\section{Elastic isotropy in planar dechannelling by a screw dislocation}

A screw dislocation lies along $z\parallel[110]$, with Burgers vector $b$ normal to the (110) planes. A proton of constant kinetic energy $E$ passes it at distance $r$, in the nonrelativistic, small-slope limit. Let $s$ be the path length, $u(s)$ the displacement of the planes along $z$, and $\zeta$ the ion's position relative to the displaced channel centre. With planar potential $U$,
\begin{equation}
2E\,\zeta''=-U'(\zeta)-2E\,u'' .
\end{equation}
The loss criterion is quasi-static: $\zeta''$ is dropped, and the ion counts as lost if equilibrium fails anywhere on its path, that is, if $2E|u''|$ exceeds $F_{\max}=\max|U'|$.

\subsection*{Where isotropy enters}

In an isotropic medium $u$ is $b/2\pi$ times the polar angle about the line, so that
\begin{equation}
|u'|=\frac{b}{2\pi}\frac{r}{s^2+r^2},\qquad
\max|u''|=\frac{b}{2\pi}\frac{3\sqrt3}{8r^2}.
\end{equation}
The maximum lies at $|s|=r/\sqrt3$. Equating $2E\max|u''|$ to $F_{\max}$ gives
\begin{equation}
r_d=\sqrt{\frac{3\sqrt3}{8\pi}\frac{Eb}{F_{\max}}},
\end{equation}
with numerical coefficient 0.207 under the root. Isotropy enters through the polar angle.

\subsection*{Dropping isotropy}

Take $x\parallel[\bar110]$ and $y\parallel[001]$. For a displacement $u(x,y)$ along $[110]$, the cubic elastic energy density reduces to
\begin{equation}
w=\tfrac12\left[\tfrac12(C_{11}-C_{12})u_x^2+C_{44}u_y^2\right].
\end{equation}
Equilibrium therefore requires
\begin{equation}
u_{xx}+A\,u_{yy}=0,\qquad A=\frac{2C_{44}}{C_{11}-C_{12}} .
\end{equation}
The substitution $Y=y/\sqrt A$ turns this into Laplace's equation, so $u$ is $b/2\pi$ times the polar angle in the $(x,Y)$ plane.

Let the path make an angle $\theta$ with $[\bar110]$:
\begin{equation}
x=s\cos\theta-r\sin\theta,\qquad y=s\sin\theta+r\cos\theta .
\end{equation}
Differentiating the angle and completing the square in $s$ gives
\begin{equation}
u'=-\frac{b}{2\pi}\frac{\rho}{(s-s_0)^2+\rho^2},\qquad \rho=\frac r\eta,
\end{equation}
\begin{equation}
\eta=\sqrt A\cos^2\theta+\frac{\sin^2\theta}{\sqrt A},
\end{equation}
where the shift
\begin{equation}
s_0=\frac{r(1-1/A)\sin\theta\cos\theta}{\cos^2\theta+\sin^2\theta/A}
\end{equation}
leaves the peak curvature unchanged. This is the isotropic profile with $r$ replaced by $r/\eta$, so the loss radius becomes $\eta r_d$. With $\epsilon=\tfrac12\ln A$,
\begin{equation}
\eta=\cosh\epsilon+\sinh\epsilon\cos2\theta
=1+\epsilon\cos2\theta+O(\epsilon^2).
\end{equation}
The first correction to the radius is thus $\epsilon r_d\cos2\theta$. It vanishes in a uniform average over $\theta$, which leaves $\langle\eta\rangle=\cosh\epsilon$.

\subsection*{Size for protons in germanium}

The compiled values (R{\aa}sander 2015) $C_{11}=$ 129 GPa, $C_{12}=$ 48 GPa and $C_{44}=$ 67 GPa give $A=$ 1.65 and $\epsilon=$ 0.252. For the radius itself, take $E=$ 1 MeV and a model channel with assumed $b=$ 0.4 nm and assumed $F_{\max}=$ 600 eV/nm. The isotropic radius is then 11.7 nm.

\begin{center}
\begin{tabular}{cccc}
$\theta$ (degrees) & $1+\epsilon\cos2\theta$ & $\eta$ & $\eta r_d$ (nm)\\
\hline
15 & 1.22 & 1.25 & 14.7\\
75 & 0.782 & 0.812 & 9.53
\end{tabular}
\end{center}

At the first angle the radius rises by 25.2\%; at the second it falls by 18.8\%. The uniform angular average rises by 3.18\%. These percentages do not depend on the assumed $b$ and $F_{\max}$. Since $\eta$ does not contain $E$, the dechannelling width $2\eta r_d$ still grows as $\sqrt E$ at fixed $\theta$.

$\theta$ runs from $[\bar110]$ to $[001]$ in the plot of the loss radius relative to $r_d$, with $A$ held at the germanium value 1.65. The full $\eta$ falls from 1.29 to 0.777, and the first-order form stays slightly below it throughout.

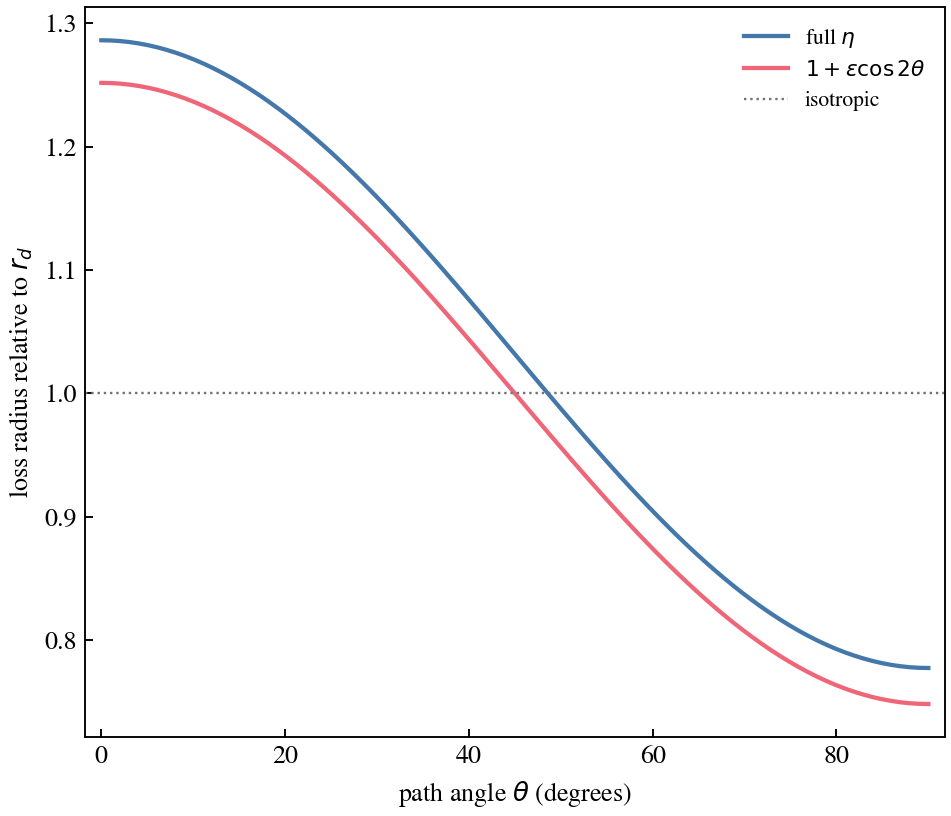

